\paragraph{On the frame and the sign of $v$.}
Take an alloy of species A and B with a plane surface, a constant atom density $n$ and a constant interdiffusion coefficient $D>0$. Let $c$ be the atomic fraction of A, with bulk value $0<c_b<1$. Diffusion follows Fick's law, and no segregation force acts. Sputtering moves the surface into the solid at a constant speed $v>0$, so a point at depth $z$ below the original surface lies at depth $x=z-vt$ below the present one. At fixed $x$, Fick's equation becomes
\begin{equation}
\partial_t c=D\,\partial_x^2c+v\,\partial_xc=\partial_x j,
\qquad j=D\,\partial_xc+vc .
\label{eq:frame}
\end{equation}
Here $nj$ is the flux of A atoms \emph{towards} the surface through a plane at fixed $x$.

\paragraph{On the boundary condition.}
The surface value $c_s=c(0)$ follows from a balance of atoms. Suppose that each ion removes $Y_Ac_s$ atoms of A and $Y_B(1-c_s)$ atoms of B, with constant positive coefficients. This is the premise that the surface composition alone controls emission. With $r=Y_A/Y_B$, the fraction of A among the emitted atoms is $f(c_s)$, where
\begin{equation}
f(c)=\frac{rc}{1+(r-1)c},\qquad f'(c)=\frac{r}{[1+(r-1)c]^2}>0 .
\label{eq:f}
\end{equation}
The total emitted flux is $nv$, so the boundary condition is $j(0)=vf(c_s)$.

\paragraph{On why $D$ drops out of $c_s$.}
In a steady state $j$ is independent of $x$, and since $c\to c_b$ at depth, $j=vc_b$. Read inside the solid, this says $D\,\partial_xc=-v(c-c_b)$. Read at the surface, it says $f(c_s)=c_b$: the emitted atoms have the bulk composition. The two readings give the general statement,
\begin{equation}
c(x)=c_b+(c_s-c_b)\,e^{-vx/D},\qquad
c_s=\frac{c_b}{r-(r-1)c_b}.
\label{eq:general}
\end{equation}
For $r>1$ the surface is depleted in A. At a given ion flux $\phi$ the steady speed obeys $nv=\phi\,[Y_Ac_s+Y_B(1-c_s)]$, which is also free of $D$. The diffusivity sets the depth $D/v$, and with it the number of A atoms missing per unit area,
\begin{equation}
N=n\int_0^\infty(c_b-c)\,dx=n\,(c_b-c_s)\,\frac{D}{v}.
\label{eq:deficit}
\end{equation}

\paragraph{On the smallest model.}
A surface value and a decay length are two numbers, so a model that shows both needs two compositions. Keep two atomic layers of thickness $a$: the surface layer, of composition $c_0$, and the layer beneath it, of composition $c_1$. Atoms leave layer 0 at the rate $w=v/a$ per site. Each is replaced by an atom drawn at random from layer 1, and that one by an atom from the bulk. The two layers also swap randomly chosen atoms at the rate $\Gamma>0$ per site, which carries a net amount $\Gamma[c_1(1-c_0)-c_0(1-c_1)]=\Gamma(c_1-c_0)$ of A upwards per unit time. No swaps with the bulk are included. Then
\begin{equation}
\begin{aligned}
\dot c_0&=wc_1+\Gamma(c_1-c_0)-wf(c_0),\\
\dot c_1&=wc_b-wc_1-\Gamma(c_1-c_0).
\end{aligned}
\label{eq:two}
\end{equation}
Swaps conserve A, so $\Gamma$ cancels in the sum, $\dot c_0+\dot c_1=w[c_b-f(c_0)]$. In the steady state this sum fixes $c_0$, and the second equation then fixes $c_1$:
\begin{equation}
c_0=c_s,\qquad c_1-c_b=\lambda\,(c_s-c_b),\qquad
\lambda=\frac{\Gamma}{\Gamma+w}.
\label{eq:steady}
\end{equation}
The surface value is that of Eq.~\eqref{eq:general} for every $\Gamma$. The swap rate decides what fraction $\lambda$ of the surface deviation reaches the next layer.

\paragraph{On stability.}
Small deviations $\delta=(\delta c_0,\delta c_1)^{\mathsf T}$ from this state obey $\dot\delta=-K\delta$, with $s=f'(c_s)$ and
\begin{equation}
K=\begin{pmatrix}\Gamma+ws&-(\Gamma+w)\\-\Gamma&\Gamma+w\end{pmatrix}.
\end{equation}
The trace $2\Gamma+w(1+s)$ and the determinant $ws(\Gamma+w)$ are positive. Both eigenvalues therefore have positive real parts, and the deviations decay.

\paragraph{On stopping at two layers.}
Extend the same rules to a semi-infinite chain of layers $k=0,1,2,\dots$ The net transfer of A from layer $k+1$ to layer $k$ is $wc_{k+1}+\Gamma(c_{k+1}-c_k)$. In a steady state it is the same at every boundary and equals its bulk value $wc_b$. This is the very input that Eq.~\eqref{eq:two} prescribes beneath layer 1, so the truncation changes neither steady composition. The same balance gives $c_{k+1}-c_b=\lambda(c_k-c_b)$ for each $k$, and hence
\begin{equation}
c_k=c_b+(c_s-c_b)\,e^{-ka/\ell},\qquad
\ell=\frac{a}{\ln(1+P)},\qquad P=\frac{w}{\Gamma}.
\label{eq:chain}
\end{equation}
The two-layer solution thus contains the whole exponential, sampled at $x=ka$.

\paragraph{On comparing $\ell$ with $D/v$.}
An interior layer of the chain obeys
\begin{equation}
\dot c_k=w\,(c_{k+1}-c_k)+\Gamma\,(c_{k+1}-2c_k+c_{k-1}).
\end{equation}
This becomes Eq.~\eqref{eq:frame} as $a\to0$ with $v=wa$ and $D=\Gamma a^2$ held fixed. With that identification $P=va/D$ is the layer thickness divided by the continuum depth. For $P>0$ one has $2P/(2+P)<\ln(1+P)<P$, because both differences vanish at $P=0$ and have the positive derivatives $P^2/[(1+P)(2+P)^2]$ and $P/(1+P)$. Consequently
\begin{equation}
\frac{D}{v}<\ell<\frac{D}{v}+\frac{a}{2}.
\label{eq:bounds}
\end{equation}
The layer model and the continuum share the surface value and the exponential form, and their decay lengths differ by less than half a layer at any $D$.

\paragraph{On the premise about emission.}
Two layers also show why the premise is needed. Let a fixed share $\beta$ of the emitted atoms, $0\le\beta<1$, leave directly from layer 1, with the same selectivity $f$. Layer 0 is then emptied and refilled at the rate $w_0=(1-\beta)w$, and
\begin{equation}
\begin{aligned}
\dot c_0&=w_0c_1+\Gamma(c_1-c_0)-w_0f(c_0),\\
\dot c_1&=wc_b-w_0c_1-\Gamma(c_1-c_0)-\beta wf(c_1).
\end{aligned}
\end{equation}
The sum of these equations and the first of them give the steady conditions
\begin{equation}
(1-\beta)f(c_0)+\beta f(c_1)=c_b,\qquad
c_1=\frac{c_0+(1-\beta)Pf(c_0)}{1+(1-\beta)P}.
\label{eq:deep}
\end{equation}
With $c_1$ inserted, the left side of the first condition rises monotonically from 0 to 1 as $c_0$ does, so there is one solution. Conservation now fixes a weighted mean over two layers, and diffusion decides how they share it. To first order in $c_b$, where $f(c)=rc$,
\begin{equation}
c_0=\frac{c_b}{r}\left[1+\frac{\beta(1-\beta)(r-1)P}{1+(1-\beta)P}\right]^{-1}.
\end{equation}
This depends on $D$ through $P$ unless $\beta=0$ or $r=1$. At any $c_b$, the limit $P\to0$ in Eq.~\eqref{eq:deep} makes $c_1=c_0$ and restores $c_0=c_s$.

\paragraph{On the numbers.}
Take a model Cu--Ni alloy, with A as Cu and $c_b=0.6$, eroding at 0.5 nm/s at $T=700$ K. Assume a yield ratio $r=2$, a layer thickness $a=0.2$ nm, and a swap rate under bombardment $\Gamma=\nu\exp(-Q/k_BT)$ with assumed values $\nu=10$ ps$^{-1}$ and $Q=1.6$ eV. The results belong to this model.

The rates are $w=2.50$ s$^{-1}$ and $\Gamma=30.2$ s$^{-1}$, so $D=1.21$ nm$^2$/s and $\lambda=0.924$. The Cu fraction falls to $c_s=0.429$ at the surface. The depth is $D/v=2.42$ nm in the continuum and $\ell=2.52$ nm in the layer model. By Eq.~\eqref{eq:deficit}, the missing Cu amounts to $N/(na)=2.07$ full layers.

In the table $\Gamma$ is multiplied by the factor in the first column, at fixed $v$. The last column solves Eq.~\eqref{eq:deep} for an assumed share $\beta=0.2$; the other columns have $\beta=0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
factor & $D/v$ (nm) & $\ell$ (nm) & $c_0$ & $c_1$ & $c_0$ with $\beta>0$\\
\hline
1/100 & 0.024 & 0.090 & 0.4286 & 0.5815 & 0.4011\\
1/10 & 0.242 & 0.332 & 0.4286 & 0.5062 & 0.4154\\
1 & 2.419 & 2.517 & 0.4286 & 0.4417 & 0.4265\\
10 & 24.188 & 24.288 & 0.4286 & 0.4300 & 0.4283\\
\hline
\end{tabular}
\end{center}

With emission from the surface layer alone, raising $D$ over three decades deepens the altered layer and draws $c_1$ towards $c_s$, while $c_0$ stays fixed. With emission from both layers, $c_0$ lies below $c_s$ in each row and rises towards it as $D$ grows.

Only one curve in the figure is flat, that of the surface layer for $\beta=0$, which stays at $c_s=0.429$. The curves are the steady $c_0$ and $c_1$ against $D$ for $\beta=0$ and $\beta=0.2$, with $c_b=0.6$, $r=2$, $v=0.5$ nm/s and $a=0.2$ nm held fixed. The other three change most near $P=1$, where $D=va=0.1$ nm$^2$/s, and approach $c_s$ at larger $D$ as swaps mix the two layers.

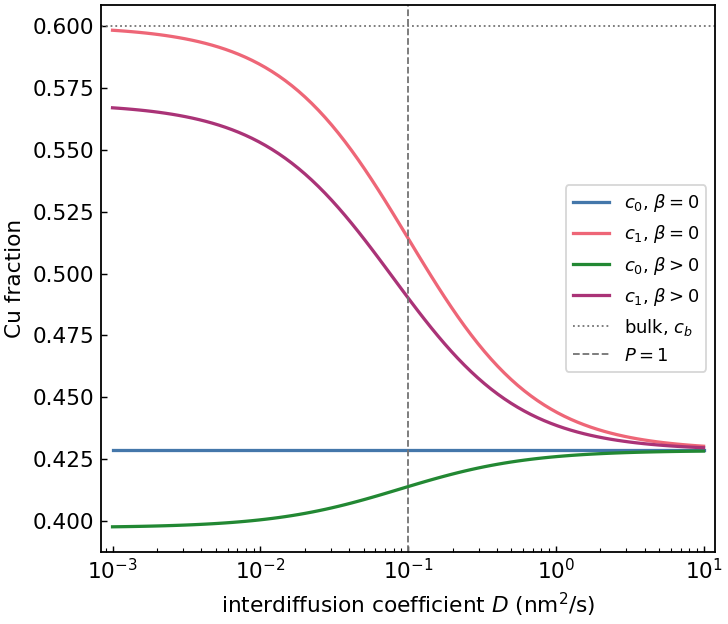

